# Conductivity of a concentrated binary electrolyte from Stefan–Maxwell friction

## Result

A salt is fully dissociated into one cation and one anion in one solvent. Temperature, pressure and composition are uniform. The conductivity $\kappa$ then obeys

$$\frac{1}{\kappa}=\frac{RT}{c_T\,z_+|z_-|F^2}\left[\frac{1}{D_{+-}}+\frac{c_0\,t_-}{c_+D_{0-}}\right],\qquad t_-=\frac{|z_-|D_{0-}}{z_+D_{0+}+|z_-|D_{0-}} .$$

The first term in the bracket is cation–anion friction, the second is friction with the solvent.

**Conventions.**

- $c_+$, $c_-$ and $c_0$ are the molar concentrations of cation, anion and solvent, and $c_T=c_0+c_++c_-$.
- $z_+>0$ and $z_-<0$ are the charge numbers. Electroneutrality gives $q\equiv z_+c_+=|z_-|c_-$.
- $t_-$ is the anion's share of the current, measured relative to the solvent, and $t_+=1-t_-$.
- The $D_{ij}$ are positive friction (Stefan–Maxwell) diffusivities. They define the friction coefficients
$$k_{ij}=k_{ji}=\frac{RT\,c_ic_j}{c_TD_{ij}} .$$
- $u_\pm=v_\pm-v_0$ are the ion velocities relative to the solvent, taken along the field $E=-\mathrm{d}\Phi/\mathrm{d}x$.

The Stefan–Maxwell equations are

$$c_i\frac{\mathrm{d}\mu_i}{\mathrm{d}x}=\sum_{j\ne i}k_{ij}(v_j-v_i),$$

where $\mu_i$ is the electrochemical potential. Under the stated uniformity, $\mathrm{d}\mu_i/\mathrm{d}x=-z_iFE$. The current density is $i=F(z_+c_+v_++z_-c_-v_-)=Fq(u_+-u_-)$; electroneutrality removes $v_0$ from it.

## A wrong attempt

**This attempt is wrong, and so is its answer.**

The drag of the anions on the cations is equal and opposite to the drag of the cations on the anions. The pair of forces is internal to the salt, so it is left out. Each ion is then held back by the solvent alone:

$$qFE=k_{0+}u_+,\qquad -qFE=k_{0-}u_- .\tag{W}$$

Solving for the velocities and inserting them in the current density gives

$$\kappa'=q^2F^2\left(\frac{1}{k_{0+}}+\frac{1}{k_{0-}}\right)=\frac{c_T}{c_0}\,\frac{F^2}{RT}\left(z_+^2c_+D_{0+}+z_-^2c_-D_{0-}\right).$$

For $c_T/c_0\to1$ this is the Nernst–Einstein conductivity of a dilute solution.

## The symptom

Let the solvent be withdrawn, $c_0\to0$, at fixed $c_\pm$ and fixed $D_{ij}$. The wrong answer gives $\kappa'\to\infty$: a solvent-free salt would carry current without resistance.

The Stefan–Maxwell equation for the cation contradicts this. With no solvent present it reads $qFE=k_{+-}(v_+-v_-)$, and therefore

$$\kappa=\frac{c_T\,z_+|z_-|F^2D_{+-}}{RT},\qquad c_T=c_++c_- ,$$

which is finite.

## The faulty line

The fault is in (W). Equal and opposite forces cancel in the sum of the two ion balances, but each force remains in the balance of its own ion. The term $k_{+-}(u_+-u_-)$ is missing from the first equation of (W), and its negative from the second.

The transport number does not reveal the slip. It follows from the sum of the balances, in which the missing terms cancel, so (W) yields the correct $t_-$ together with a wrong conductivity.

## Mended derivation

The complete balances are

$$qFE=k_{0+}u_++k_{+-}(u_+-u_-),$$
$$-qFE=k_{0-}u_--k_{+-}(u_+-u_-).$$

**Step 1: transport number.** Adding the balances gives $k_{0+}u_++k_{0-}u_-=0$. With $w=u_+-u_-$,

$$u_+=\frac{k_{0-}}{k_{0+}+k_{0-}}\,w,\qquad u_-=-\frac{k_{0+}}{k_{0+}+k_{0-}}\,w .$$

The anion's share of the current is $t_-=-u_-/w=k_{0+}/(k_{0+}+k_{0-})$. Inserting the $k_{ij}$ and $c_+/c_-=|z_-|/z_+$ gives the expression for $t_-$ stated under Result.

**Step 2: relative velocity.** The second balance, with $u_-=-t_-w$, becomes

$$qFE=\left(k_{+-}+k_{0-}t_-\right)w .$$

**Step 3: conductivity.** Since $i=Fqw=\kappa E$,

$$\frac{1}{\kappa}=\frac{k_{+-}+k_{0-}t_-}{q^2F^2}.$$

Writing $q^2=z_+|z_-|c_+c_-$ and inserting the $k_{ij}$ gives the stated result.

**Energy check.** Multiplying the first balance by $u_+$, the second by $u_-$ and adding gives

$$iE=k_{0+}u_+^2+k_{0-}u_-^2+k_{+-}(u_+-u_-)^2 .$$

The Joule heat contains a positive contribution from cation–anion friction. The two internal forces cancel as forces, but their powers do not cancel when the ions move at different velocities.

**Ratio of the two answers.** Dropping $1/D_{+-}$ from the result gives $\kappa'$, so

$$\frac{\kappa'}{\kappa}=1+\frac{c_+D_{0-}}{c_0\,t_-D_{+-}}>1 .$$

The slip overstates the conductivity. At fixed diffusivities the ratio tends to 1 as $c_+/c_0\to0$, and both answers then reduce to the Nernst–Einstein form.

## Size of the error in a nickel sulfamate concentrate

The concentrate is represented by a model electrolyte of Ni²⁺ and sulfamate anions, with $z_+=2$, $z_-=-1$, complete dissociation and no other solute. The temperature is 320 K and the salt concentration is 2000 mol/m³, so $c_+$ equals the salt concentration and $c_-$ is twice as large. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $c_0$ | 40000 mol/m³ |
| $D_{0+}$ | 2 × 10⁻¹⁰ m²/s |
| $D_{0-}$ | 5 × 10⁻¹⁰ m²/s |
| $D_{+-}$ | 5 × 10⁻¹¹ m²/s |

These give $t_-=$ 0.556 and the following values:

| Quantity | Value |
|---|---|
| Cation–anion term $1/D_{+-}$ | 2.00 × 10¹⁰ s/m² |
| Solvent term $c_0t_-/(c_+D_{0-})$ | 2.22 × 10¹⁰ s/m² |
| Correct $\kappa$ | 7.62 S/m |
| Wrong $\kappa'$ | 14.5 S/m |
| Ratio $\kappa'/\kappa$ | 1.90 |

The slip overstates the model's conductivity by 90 %.

How does the error grow with the salt concentration? The plot shows $\kappa$ and $\kappa'$ against $c_+$ at 320 K, with $c_0$ held at 40000 mol/m³ and the three diffusivities at their values in the table. The curves nearly coincide in dilute solution and separate as salt is added, because cation–anion friction bends only the correct curve downwards.

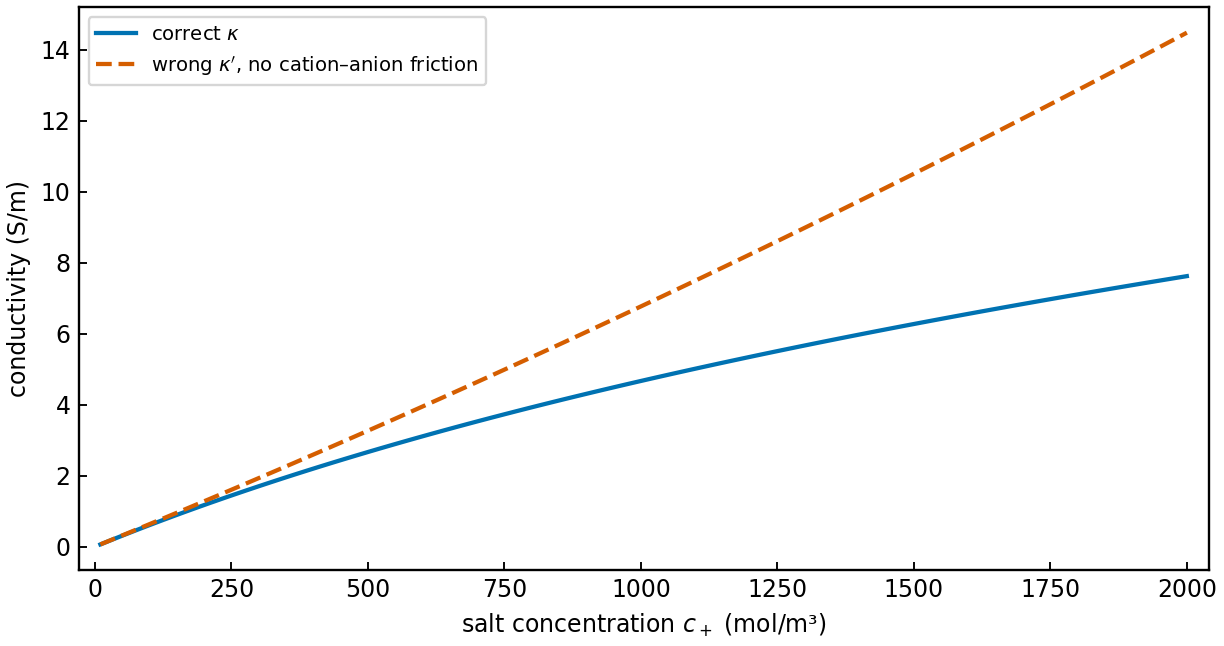

For a uniform current density $i=$ 500 A/m² across a gap $L=$ 5 cm of uniform composition, the ohmic voltage is $iL/\kappa=$ 3.28 V. The wrong conductivity gives 1.73 V and so leaves 1.55 V of the model cell's ohmic voltage unaccounted for.